Dear colleague,

Electrons that cross a film by a chain of tunnelling hops face a trade: each added trap shortens the hops but makes the complete chain rarer. For thickness $d$, amplitude decay constant $K$ and probability $p$ per aligned trap, the trade is settled at
\begin{equation}
N+1\simeq\sqrt{\frac{2Kd}{\ln(1/p)}},
\label{eq:opt}
\end{equation}
where $N$ is the number of traps in the chains that carry the most leakage. When $N$ is large enough to be treated as continuous, the current density $J_{\max}$ of these chains obeys
\begin{equation}
\ln J_{\max}\simeq\ln J_0+\ln\frac1p-2\sqrt{2Kd\,\ln\frac1p}.
\label{eq:main}
\end{equation}
I derive the optimum number and the square-root term of the current by two routes. The first route adds traps one at a time and finds the largest contribution, which gives $J_{\max}$. The second evaluates the whole sum over chains, which gives the total leakage.

\section*{The model and its conventions}

The film lies between two electrodes a distance $d$ apart. The constant $K$ describes the decay of the wave-function amplitude, so a hop of length $a$ carries the probability factor $e^{-2Ka}$. I take $K$ to be the same everywhere in the film.

A chain with $N$ traps has $m=N+1$ hops, because the first hop starts at one electrode and the last ends at the other. If the hop lengths add up to $d$, the longest is at least $d/m$. Equal spacing therefore gives the slowest hop its greatest rate, and I keep the equally spaced chains, with $a=d/m$.

Each of the $N$ required positions holds a usable trap with probability $p$, where $0<p<1$. ``Usable'' means close enough to the line of the chain and close enough in energy. The positions are filled independently, and $p$ does not depend on the hop length. All $N$ positions are then filled with probability $p^N$.

A complete chain carries a current proportional to $e^{-2Kd/m}$. For now its prefactor is the same for every $m$; I relax this below. The contributions of different chains add, so the current density averaged over the electrode area is
\begin{equation}
J=\sum_{m=1}^{\infty}J_m,\qquad J_m=J_0\,p^{\,m-1}e^{-2Kd/m}.
\label{eq:model}
\end{equation}
The term $m=1$ is direct tunnelling without a trap. Four abbreviations shorten the algebra:
\begin{equation}
A=2Kd,\quad L=\ln\frac1p,\quad \mu=\sqrt{\frac AL},\quad z=2\sqrt{AL}=2L\mu .
\label{eq:abb}
\end{equation}
All four are positive pure numbers. Equation~\eqref{eq:opt} now reads $m\simeq\mu$.

As a numerical case I use a model film patterned on Si$_3$N$_4$ with a dense trap band. Its thickness is 9~nm. I assume $K=3$~nm$^{-1}$ and $p=0.1$, so the numbers below belong to the model and are not measured properties of the nitride. They give $A=54$, $L=2.30$, $\mu=4.84$ and $z=22.3$.

\section*{First derivation: adding one trap at a time}

\textbf{The best whole number of hops.} Compare a chain of $m+1$ hops with one of $m$ hops. The extra trap costs a factor $p$, while the shorter hops raise the tunnelling factor. Since $1/m-1/(m+1)=1/[m(m+1)]$, the ratio of the contributions is
\begin{equation}
\frac{J_{m+1}}{J_m}=p\,\exp\!\left[\frac{A}{m(m+1)}\right].
\label{eq:ratio}
\end{equation}
The extra trap pays if this ratio exceeds one. Taking the logarithm turns that condition into
\begin{equation}
m(m+1)<\frac AL=\mu^2 .
\label{eq:pays}
\end{equation}
The left side grows with $m$. The contributions therefore rise as long as \eqref{eq:pays} holds and do not rise again afterwards. The largest one belongs to the smallest whole number $m_o$ that violates \eqref{eq:pays}. If $m_o(m_o+1)$ happens to equal $\mu^2$, the contributions of $m_o$ and $m_o+1$ tie, and I choose the smaller number. In every case
\begin{equation}
m_o(m_o-1)<\mu^2\le m_o(m_o+1).
\label{eq:window}
\end{equation}
Adding $1/4$ to each part completes the squares:
\begin{equation}
\left(m_o-\tfrac12\right)^2<\mu^2+\tfrac14\le\left(m_o+\tfrac12\right)^2 .
\label{eq:half}
\end{equation}
All the quantities being squared are positive, so $m_o$ lies within one half of $\sqrt{\mu^2+1/4}$. This root exceeds $\mu$ by less than $1/(8\mu)$. It follows that
\begin{equation}
|m_o-\mu|\le\frac12+\frac1{8\mu},
\label{eq:near}
\end{equation}
and $m_o/\mu\to1$ as $\mu$ grows. This is \eqref{eq:opt}, together with a bound on the effect of rounding to whole traps.

\textbf{The height of the largest contribution.} The logarithm of \eqref{eq:model} is
\begin{equation}
\ln\frac{J_m}{J_0}=L-\left(Lm+\frac Am\right).
\label{eq:logterm}
\end{equation}
Insert $A=L\mu^2$ into the bracket and complete the square:
\begin{equation}
Lm+\frac Am=2L\mu+\frac{L(m-\mu)^2}{m}=z+\delta_m,\qquad
\delta_m=\frac{L(m-\mu)^2}{m}.
\label{eq:square}
\end{equation}
Here $\delta_m$ is the penalty for a hop number that differs from $\mu$. It is never negative, so no chain exceeds the value $L-z$ of the logarithm.

To bound the penalty at $m_o$, use \eqref{eq:window}. It places $\mu$ between $\sqrt{m_o(m_o-1)}$ and $\sqrt{m_o(m_o+1)}$. The square $(m_o-\mu)^2$ is greatest at an end of this interval. At the lower end $\delta_{m_o}/L$ equals $(\sqrt{m_o}-\sqrt{m_o-1})^2$, and at the upper end it equals $(\sqrt{m_o+1}-\sqrt{m_o})^2$. The steps between successive square roots shrink, so the lower end gives the greater value. Therefore
\begin{equation}
0\le\delta_{m_o}\le\frac{L}{\left(\sqrt{m_o}+\sqrt{m_o-1}\right)^2}\le\frac{L}{4m_o-3}.
\label{eq:penalty}
\end{equation}
The last step expands the square to $2m_o-1+2\sqrt{m_o(m_o-1)}$ and uses $\sqrt{m_o(m_o-1)}\ge m_o-1$. At fixed $p$ the penalty vanishes as $m_o$ grows, and
\begin{equation}
\ln\frac{J_{m_o}}{J_0}=L-2\sqrt{AL}-\delta_{m_o}\longrightarrow
\ln\frac1p-2\sqrt{2Kd\ln\frac1p}
\label{eq:first}
\end{equation}
in the sense that the difference of the two sides tends to zero. This is \eqref{eq:main}.

\textbf{The model film.} The rule \eqref{eq:window} selects $m_o=5$ hops, hence $N=4$ traps, with a hop length of 1.80~nm. The logarithm of $J_{m_o}/J_0$ is $-20.010$, and the continuous expression $L-z$ gives $-19.999$. Their difference is the penalty 0.011, below the bound 0.14 from \eqref{eq:penalty}. Direct tunnelling has the logarithm $-54.0$. The neighbours of the best chain contribute as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & hop length (nm) & $\ln(J_m/J_0)$ & share of $J$ (\%)\\
\hline
2 & 3.00 & $-22.61$ & 2.8\\
3 & 2.25 & $-20.41$ & 25.4\\
4 & 1.80 & $-20.01$ & 37.8\\
5 & 1.50 & $-20.51$ & 22.9\\
6 & 1.29 & $-21.53$ & 8.3\\
7 & 1.12 & $-22.87$ & 2.2\\
\hline
\end{tabular}
\end{center}

Equality in \eqref{eq:pays} also gives the thickness at which the best chain gains a trap. The change from $m$ to $m+1$ hops occurs at
\begin{equation}
d_m=\frac{m(m+1)}{2}\,\frac{L}{K} .
\label{eq:switch}
\end{equation}
With the assumed $K$ and $p$ the same whole number stays best from 7.68~nm to 11.5~nm. Below $d_1=L/K=0.768$~nm, direct tunnelling is the largest contribution.

Thickness $d$ is varied in the figure at fixed $K=3$~nm$^{-1}$ and $p=0.1$, with one straight line for each chain of one to four hops and a curve for the continuous expression $L-z$. At $d_1$, $d_2$ and $d_3$ the largest contribution passes to a chain with one more trap, whose line falls less steeply. The continuous curve touches each line from above and never drops below any of them.

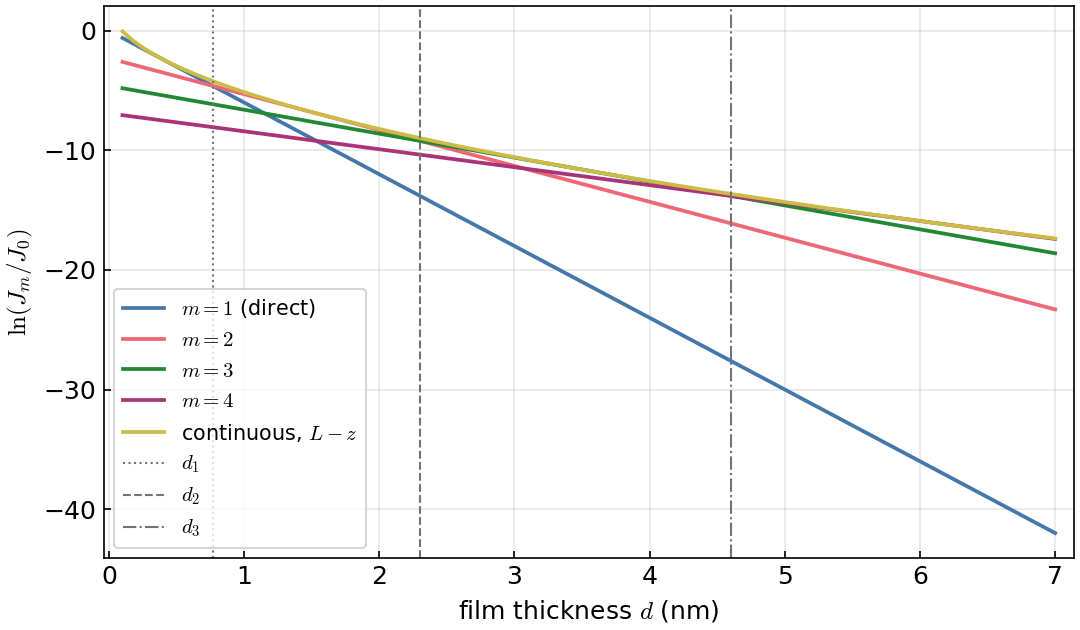

\section*{Second derivation: evaluating the whole sum}

\textbf{From sum to integral.} This route keeps every chain. Define
\begin{equation}
S_s=\sum_{m=1}^{\infty}g_s(m),\quad I_s=\int_0^\infty g_s(x)\,dx,\quad
g_s(x)=x^{s-1}e^{-Lx-A/x}.
\label{eq:defs}
\end{equation}
The total leakage is $J=J_0e^{L}S_1$. The sums with other $s$ supply averages. If each chain is weighted by its share $J_m/J$ of the leakage, then
\begin{equation}
\langle m\rangle=\frac{S_2}{S_1},\qquad \langle m^2\rangle=\frac{S_3}{S_1},\qquad
\left\langle\frac1m\right\rangle=\frac{S_0}{S_1}.
\label{eq:averages}
\end{equation}

The function $g_s$ vanishes at both ends of its range. Its derivative has the sign of $-Lx^2+(s-1)x+A$, which changes once for $x>0$. Thus $g_s$ rises to a single peak and then falls. Let the peak lie between the whole numbers $M$ and $M+1$. On the rising side, each value $g_s(m)$ is at least the integral over the unit interval to its left; on the falling side, it is at least the integral over the interval to its right. The sum can therefore fall short of $I_s$ by at most the integral from $M$ to $M+1$, which is no larger than the peak value. With left and right exchanged, the same comparison covers all terms but those at $M$ and $M+1$. The integral between these two points is at least the smaller of the two terms, so the sum exceeds $I_s$ by at most the larger. Together,
\begin{equation}
|S_s-I_s|\le\max_x g_s(x).
\label{eq:sumint}
\end{equation}

\textbf{The integral.} Substitute $x=\mu e^t$. Then $Lx+A/x=L\mu(e^t+e^{-t})=z\cosh t$ and $dx=\mu e^t\,dt$, which gives
\begin{equation}
I_s=\mu^s\int_{-\infty}^{\infty}e^{st-z\cosh t}\,dt=2\mu^sK_s(z).
\label{eq:bessel}
\end{equation}
Here $K_s(z)=\int_0^\infty e^{-z\cosh t}\cosh(st)\,dt$ is the modified Bessel function of the second kind; the subscript distinguishes it from the decay constant $K$.

For large $z$, put $t=u/\sqrt z$. The exponent $z(\cosh t-1)$ tends to $u^2/2$ and is never smaller than it, while $\cosh(st)$ tends to one. For $z\ge1$ the integrand is bounded by $e^{-u^2/2}\cosh(su)$, which is integrable, so the limit may be taken under the integral:
\begin{equation}
\sqrt{\frac{2z}{\pi}}\,e^{z}K_s(z)\longrightarrow1 .
\label{eq:asym}
\end{equation}

\textbf{The error of the replacement.} With the same substitution and $\cosh t\ge1+t^2/2$,
\begin{equation}
g_s\le\mu^{s-1}e^{-z-zt^2/2+(s-1)t}\le\mu^{s-1}e^{-z+(s-1)^2/(2z)} .
\label{eq:peak}
\end{equation}
Divide by \eqref{eq:bessel} and use \eqref{eq:asym}. The resulting bound on the relative error behaves as $\sqrt{L/(\pi\mu)}$ and vanishes for growing $d$ at fixed $K$ and $p$. Each $S_s$ may then be replaced by $I_s$ in the limit.

\textbf{The leakage.} For $s=1$, equations \eqref{eq:bessel} and \eqref{eq:asym} give $S_1\simeq2\mu\sqrt{\pi/(2z)}\,e^{-z}$. By \eqref{eq:abb} the prefactor becomes $\sqrt{\pi\mu/L}$, and
\begin{equation}
\ln\frac{J}{J_0}=\ln\frac1p-2\sqrt{2Kd\ln\frac1p}+\frac12\ln\frac{\pi\mu}{L}+o(1),
\label{eq:total}
\end{equation}
where $o(1)$ tends to zero in the stated limit. The first two terms are those of \eqref{eq:main}. By \eqref{eq:first}, the third is, in this limit, the logarithm of the ratio of the total leakage to the largest contribution. It grows as $\frac14\ln d$, so its ratio to the square-root term vanishes.

\textbf{The optimum number.} The averages \eqref{eq:averages} become ratios of Bessel functions. The standard expansion of $K_s$ multiplies its leading form by $1+(4s^2-1)/(8z)+\dots$, so that
\begin{equation}
\frac{\langle m\rangle}{\mu}\simeq\frac{K_2(z)}{K_1(z)}\simeq1+\frac3{2z},\qquad
\frac{\langle m^2\rangle-\langle m\rangle^2}{\langle m\rangle^2}\simeq
\frac{K_3(z)K_1(z)}{K_2(z)^2}-1\simeq\frac1z .
\label{eq:moments}
\end{equation}
For the second relation, the replacement of sums by integrals is used in the limit where both sides tend to zero; the final form evaluates the Bessel ratio. The ratio of the mean hop number to $\mu$ approaches one, and the relative spread of the hop number vanishes. By Chebyshev's inequality, the share of leakage carried by chains outside any fixed relative distance from $\mu$ tends to zero. Chains with $N+1\simeq\mu$ dominate, as \eqref{eq:opt} states.

\textbf{The model film.} Direct summation gives $\ln(J/J_0)=-19.039$, while \eqref{eq:total} without its remainder gives $-19.055$. The Bessel form $2\mu e^LK_1(z)$ differs from the summed leakage by 0.0096\%. The mean hop number is 5.17, with a standard deviation of 1.09.

\section*{What the result means for your data}

Differentiate the logarithm of \eqref{eq:model} with respect to $\ln p$ at fixed $K$ and $d$, and then with respect to $d$ at fixed $K$ and $p$:
\begin{equation}
\frac{\partial\ln J}{\partial\ln p}=\langle m\rangle-1=\langle N\rangle,\qquad
-\frac{\partial\ln J}{\partial d}=\frac Ad\left\langle\frac1m\right\rangle .
\label{eq:slopes}
\end{equation}
The first derivative counts the traps in the chains that carry the current. The second is the thickness slope. In the continuous limit $\langle1/m\rangle$ becomes $1/\mu$ and the slope becomes $\sqrt{2KL/d}$, so the traps divide the direct-tunnelling slope by the optimum number of hops. For the model film the summed slope is 1.21~nm$^{-1}$, against 6~nm$^{-1}$ for direct tunnelling.

A plot of $\ln J_{\max}$ against $\sqrt d$ has the slope $-2\sqrt{2KL}$ in the continuous limit. It determines the product $K\ln(1/p)$, and a separate value of $K$ is needed to obtain $p$.

The constant prefactor can also be relaxed. Suppose that hops go forward, each with rate $w=w_0e^{-2Kd/m}$, and that the next electron enters a chain when the previous one has left. The mean transit time is then $m/w$, and the chain current gains a factor $1/m$. The sum $S_1$ is replaced by $S_0$, and with $J_0$ now denoting the new common prefactor,
\begin{equation}
\ln\frac{J}{J_0}=\ln\frac1p-2\sqrt{2Kd\ln\frac1p}+\frac12\ln\frac{\pi}{L\mu}+o(1).
\label{eq:serial}
\end{equation}
The square-root term is unchanged, while the slow term changes from $+\frac14\ln d$ to $-\frac14\ln d$.

\section*{What each route assumes}

\textbf{Both routes} start from \eqref{eq:model}. They assume one decay constant $K$ throughout the film, equal hops, independently filled positions, and a probability $p$ that depends neither on thickness nor on hop length. They also take the current prefactor to be common to all chains, except where \eqref{eq:serial} replaces it.

\textbf{The first route} needs no large number to find the best whole number of hops: \eqref{eq:window} holds for every positive $A$ and $L$. It assumes a large $m_o$ at fixed $p$ when it drops the penalty in \eqref{eq:first}. It ranks the contributions separately, so it does not require them to add. For the same reason it gives $J_{\max}$ and not the total leakage.

\textbf{The second route} assumes that the contributions add in the area average and that chains of every length are allowed. It replaces the sum by an integral and the Bessel functions by their large-$z$ forms, both justified for growing $d$ at fixed $K$ and $p$. In return it gives the total leakage, the mean number of traps and the spread about that mean. It does not select a whole number of traps; that information comes from the first route.